\section*{Streamline stabilisation and the exponential flux for hole drift}

\subsection*{Premises and conventions}

I take one-dimensional, steady hole transport through a layer $0\le x\le L$, with no generation and no recombination inside it. The hole density is $p(x)$. The drift velocity $v\neq0$ and the diffusion coefficient $D>0$ are constants. The particle flux, counted positive towards increasing $x$, is
\begin{equation}
F = v\,p - D\,p' , \label{flux}
\end{equation}
and continuity without sources is $F'=0$, that is
\begin{equation}
v\,p' - D\,p'' = 0 . \label{strong}
\end{equation}
The densities at both ends are prescribed: $p(0)=p_0$ and $p(L)=p_N$.

The mesh has nodes $0=x_0<x_1<\dots<x_N=L$. Element $K$ runs from $x_{K-1}$ to $x_K$ and has length $h_K$. The lengths may differ. I use the signed number $z_K$ and the element P\'eclet number $P_K$,
\begin{equation}
z_K=\frac{v h_K}{D},\qquad P_K=\frac{|v|h_K}{2D}=\frac{|z_K|}{2}.
\end{equation}

I want to show that linear finite elements with the streamline parameter
\begin{equation}
\tau_K=\frac{h_K}{2|v|}\left(\coth P_K-\frac1{P_K}\right) \label{tau}
\end{equation}
give the Scharfetter--Gummel equations, and that their solution equals the exact density at every node.

\subsection*{Step 1: the stabilised weak form}

Let $w$ be continuous and linear on each element, with $w(0)=w(L)=0$. I multiply \eqref{strong} by $w$, integrate over the layer and integrate the diffusion term by parts. The boundary terms vanish with $w$, which leaves
\begin{equation}
\int_0^L\left(v\,p'w+D\,p'w'\right)dx=0 .
\end{equation}
The Galerkin method puts a continuous, piecewise linear $p_h$ in place of $p$. Streamline stabilisation adds the residual of \eqref{strong} on each element, weighted by $\tau_K v w'$:
\begin{equation}
\int_0^L\left(v\,p_h'w+D\,p_h'w'\right)dx
+\sum_K\int_K \tau_K v\,w'\left(v\,p_h'-D\,p_h''\right)dx=0 . \label{supg}
\end{equation}
The exact solution has zero residual, so it also satisfies \eqref{supg} when it replaces $p_h$. The added term is therefore consistent with the differential equation.

Inside an element $p_h''=0$, because $p_h$ is linear there. The added term becomes $\tau_K v^2\int_K p_h'w'\,dx$, which has the form of a diffusion term. Equation \eqref{supg} is thus the Galerkin equation with the element diffusion coefficient
\begin{equation}
D_K^*=D+\tau_K v^2 . \label{dstar}
\end{equation}
I insert \eqref{tau} and use $|v|h_K/(2P_K)=D$:
\begin{equation}
D_K^*=D+\frac{|v|h_K}{2}\coth P_K-D
=\frac{|v|h_K}{2}\coth P_K
=\frac{v h_K}{2}\coth\frac{z_K}{2}. \label{dcoth}
\end{equation}
The last form holds for both signs of $v$, since $\coth$ is odd. Moreover $\tanh P<P$ for $P>0$, so $\coth P>1/P$ and $\tau_K>0$: the stabilisation adds diffusion.

\subsection*{Step 2: nodal equations as a balance of fluxes}

For an interior node $i$ I choose $w$ as the hat function that is 1 at $x_i$ and 0 at all other nodes. Its slope is $1/h_i$ on the left element $i$ and $-1/h_{i+1}$ on the right element $i+1$. Its integral over each of them is half the element length. With nodal values $p_i$ of $p_h$, the left element contributes
\begin{equation}
\frac v2(p_i-p_{i-1})+\frac{D_i^*}{h_i}(p_i-p_{i-1}),
\end{equation}
and the right element contributes
\begin{equation}
\frac v2(p_{i+1}-p_i)-\frac{D_{i+1}^*}{h_{i+1}}(p_{i+1}-p_i).
\end{equation}
I define the element flux
\begin{equation}
F_K^*=\frac v2\,(p_{K-1}+p_K)-\frac{D_K^*}{h_K}(p_K-p_{K-1}). \label{feflux}
\end{equation}
In the difference $F_{i+1}^*-F_i^*$ the terms $vp_i/2$ cancel, and what remains is the sum of the two contributions. The equation of node $i$ is therefore
\begin{equation}
F_{i+1}^*-F_i^*=0,\qquad i=1,\dots,N-1. \label{balance}
\end{equation}

\subsection*{Step 3: the exponential flux}

The Scharfetter--Gummel flux comes from solving \eqref{flux} on one element with constant $F$ and prescribed end values. With $s=x-x_{K-1}$, multiplication by the integrating factor $\exp(-vs/D)$ gives
\begin{equation}
\frac{d}{ds}\left(p\,e^{-vs/D}\right)=-\frac FD\,e^{-vs/D}.
\end{equation}
I integrate from $s=0$ to $s=h_K$:
\begin{equation}
p_K e^{-z_K}-p_{K-1}=-\frac Fv\left(1-e^{-z_K}\right).
\end{equation}
Solving for $F$ gives
\begin{equation}
F_K^{\rm SG}=A_K\,p_{K-1}-C_K\,p_K,\qquad
A_K=\frac{v}{1-e^{-z_K}},\quad C_K=\frac{v}{e^{z_K}-1}. \label{sg}
\end{equation}
With the Bernoulli function $B(z)=z/(e^z-1)$ the coefficients are $A_K=(D/h_K)B(-z_K)$ and $C_K=(D/h_K)B(z_K)$, the familiar form of the scheme.

\subsection*{Step 4: the two fluxes coincide}

I multiply numerator and denominator of $A_K$ by $e^{z_K/2}$, and those of $C_K$ by $e^{-z_K/2}$. Both denominators become $2\sinh(z_K/2)$. Writing $e^{\pm z/2}=\cosh(z/2)\pm\sinh(z/2)$, I get
\begin{equation}
A_K=\frac v2\left(\coth\frac{z_K}2+1\right),\qquad
C_K=\frac v2\left(\coth\frac{z_K}2-1\right). \label{ac}
\end{equation}
Hence
\begin{equation}
F_K^{\rm SG}=\frac v2(p_{K-1}+p_K)-\frac v2\coth\frac{z_K}{2}\,(p_K-p_{K-1}). \label{sgcoth}
\end{equation}
By \eqref{dcoth}, $D_K^*/h_K=(v/2)\coth(z_K/2)$. Thus \eqref{feflux} and \eqref{sgcoth} are the same expression, for all nodal values and for each element length:
\begin{equation}
F_K^*=F_K^{\rm SG}. \label{equal}
\end{equation}
The balances \eqref{balance} are then the Scharfetter--Gummel equations.

The argument also runs backwards. If \eqref{feflux} is to equal \eqref{sgcoth} for arbitrary end values, the factors of $p_K-p_{K-1}$ must agree. This fixes $D_K^*$, and through \eqref{dstar} it fixes $\tau_K$ to the value \eqref{tau}.

\subsection*{Step 5: exactness at the nodes}

The exact solution of \eqref{strong} has one constant flux $F$ throughout the layer. By Step 3, its values at the ends of each element satisfy $F_K^{\rm SG}=F$. Its nodal values therefore satisfy all balances \eqref{balance} and both boundary conditions. It remains to show that the discrete solution is unique.

Let $\delta_i$ be the difference of two discrete solutions. Then $\delta_0=\delta_N=0$, and by linearity the flux belonging to $\delta$ has one value $G$ in all elements:
\begin{equation}
\delta_K=\frac{A_K\delta_{K-1}-G}{C_K}.
\end{equation}
Both $A_K$ and $C_K$ are positive for either sign of $v$, because numerator and denominator in \eqref{sg} change sign together. If $G>0$, then $\delta_1<0$, and the recursion makes every later $\delta_K$ negative, against $\delta_N=0$. If $G<0$, every later $\delta_K$ is positive, again a contradiction. So $G=0$, and the recursion gives $\delta_K=0$ for all $K$. The discrete solution is unique, hence
\begin{equation}
p_h(x_i)=p(x_i),\qquad i=0,\dots,N. \label{nodal}
\end{equation}

\subsection*{Three consequences}

\paragraph{No overshoot.} Written out, the balance at node $i$ is
\begin{equation}
(C_i+A_{i+1})\,p_i=A_i\,p_{i-1}+C_{i+1}\,p_{i+1}.
\end{equation}
From \eqref{ac}, $A_K-C_K=v$ in every element, so $A_i+C_{i+1}=C_i+A_{i+1}$. Each interior value is a weighted mean of its neighbours with positive weights, and it lies between them.

To compare with plain Galerkin elements, $\tau_K=0$, I take equal lengths $h$ and $v>0$, and drop the element index. Let $d_K=p_K-p_{K-1}$, and let $\widehat D$ stand for $D$ or $D^*$. Equation \eqref{balance} becomes
\begin{equation}
\frac{d_{K+1}}{d_K}=r=\frac{1+\pi_h}{1-\pi_h},\qquad \pi_h=\frac{vh}{2\widehat D}.
\end{equation}
With $\widehat D=D$ I have $\pi_h=P$, and for $P>1$ the ratio $r$ is negative: successive differences alternate in sign. With $\widehat D=D^*$ I have $\pi_h=\tanh P$ and $r=e^{2P}$, the growth factor of the exact exponential over one element.

\paragraph{Reading the current.} The conserved flux is $F_K^*$. If I instead average $v p_h-Dp_h'$ over an element, I obtain
\begin{equation}
\frac1{h_K}\int_K(v p_h-Dp_h')\,dx=F_K^*+\tau_K v^2 p_h' , \label{naive}
\end{equation}
which misses the true flux wherever $p_h'\neq0$. The current must be evaluated with the stabilised diffusion coefficient.

\paragraph{Between the nodes.} On element $K$ the exact density is
\begin{equation}
p=p_{K-1}+(p_K-p_{K-1})\,\frac{e^{vs/D}-1}{e^{z_K}-1}.
\end{equation}
At the midpoint the fraction equals $1/(e^{z_K/2}+1)$, while linear interpolation gives $1/2$. The difference of the two densities is
\begin{equation}
p-p_h=-\frac{p_K-p_{K-1}}2\tanh\frac{z_K}{4}. \label{mid}
\end{equation}
Exactness thus holds at the nodes and does not extend to the midpoint of an element with $p_K\neq p_{K-1}$.

The limits of $\tau_K$ follow from \eqref{tau}. For $P_K\to0$, the expansion $\coth P=1/P+P/3+\dots$ gives $\tau_K\to h_K^2/(12D)$ at fixed $h_K$ and $D$. For $D\to0$ at fixed $v$ and $h_K$, $\coth P_K\to1$ and $1/P_K\to0$, so $\tau_K\to h_K/(2|v|)$ and $D_K^*\to|v|h_K/2$. The flux \eqref{feflux} then takes the density of the upstream node.

\subsection*{Illustration: holes crossing a germanium detector layer}

I model the drift layer of a germanium photodetector at 300 K. The layer is 4 $\mu$m thick, carries a field of 1000 V/cm towards increasing $x$, and is free of dopant charge and electrons in the model. Holes enter with density $p_0=$ 0.01 $\mu$m$^{-3}$ at $x=0$, and the contact at $x=L$ holds $p_N=0$. I use an assumed hole mobility $\mu=$ 2000 cm$^2$/(V\,s), independent of the field, and the Einstein relation $D=\mu k_BT/q$ for nondegenerate holes, with $q$ the elementary charge.

First I check the constant field. The exact density lies between 0 and $p_0$, so Gauss's law bounds the field change caused by the holes:
\begin{equation}
|E(L)-E(0)|\le\frac{q p_0 L}{\varepsilon_r\varepsilon_0}.
\end{equation}
With $\varepsilon_r=$ 16.2 for Ge at 300 K (compiled value, Ioffe Institute), the bound is 0.447 V/cm, less than a thousandth of the applied field. I keep the field constant.

The model then has $v=\mu E=$ 20 km/s and $D=$ 51.7 cm$^2$/s. Four equal elements have length $h=$ 1 $\mu$m and
\begin{equation}
P=\frac{vh}{2D}=\frac{qEh}{2k_BT},
\end{equation}
which is 1.93. The mobility cancels in $P$, and hence in the relative density profile. Equation \eqref{tau} gives $\tau=$ 13.1 ps, and the stabilised diffusion coefficient is $D^*=$ 104 cm$^2$/s.

For these boundary values the exact nodal densities are
\begin{equation}
\frac{p(x_i)}{p_0}=\frac{1-e^{-2P(4-i)}}{1-e^{-8P}} .
\end{equation}
Solving the three interior equations with $D^*$, and again with $D$, gives the values of $p_i/p_0$ below.

\begin{center}
\begin{tabular}{cccc}
node $i$ & exact & stabilised & Galerkin\\ \hline
0 & 1 & 1 & 1\\
1 & 0.99999 & 0.99999 & 1.04298\\
2 & 0.99956 & 0.99956 & 0.90798\\
3 & 0.97910 & 0.97910 & 1.33204\\
4 & 0 & 0 & 0
\end{tabular}
\end{center}

The stabilised column reproduces the exact one. The Galerkin column alternates, as $P>1$ requires, and exceeds the entry density at node 3.

The stabilised and the Galerkin values at the three interior nodes are compared with the exact density profile in the figure, for four equal elements at $P=$ 1.93. The stabilised values lie on the exact curve, while the Galerkin values lie above it at nodes 1 and 3 and below it at node 2.

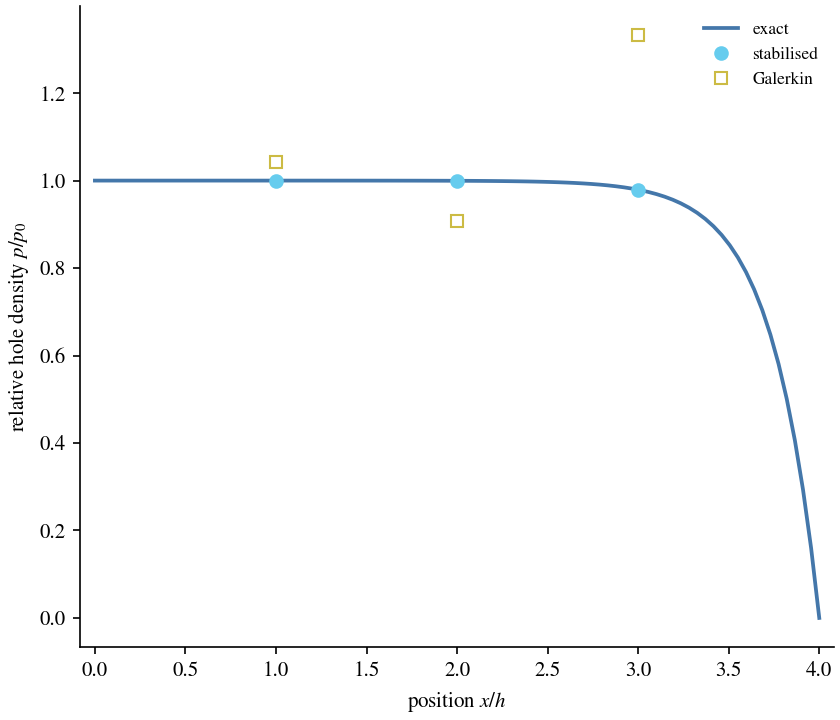

In the last element the midpoint value of $p/p_0$ is 0.855 exactly and 0.490 by linear interpolation, in accordance with \eqref{mid}. The conserved flux gives the hole current density
\begin{equation}
J=qF^*=\frac{q v p_0}{1-e^{-8P}},
\end{equation}
which is 3.20 mA/cm$^2$. Averaging $q(vp_h-Dp_h')$ over the last element would instead report 2.38 mA/cm$^2$. By \eqref{naive} the shortfall is $-q\tau v^2p_h'$, which is positive because $p_h'<0$ there, and adding it to the average restores the exact current.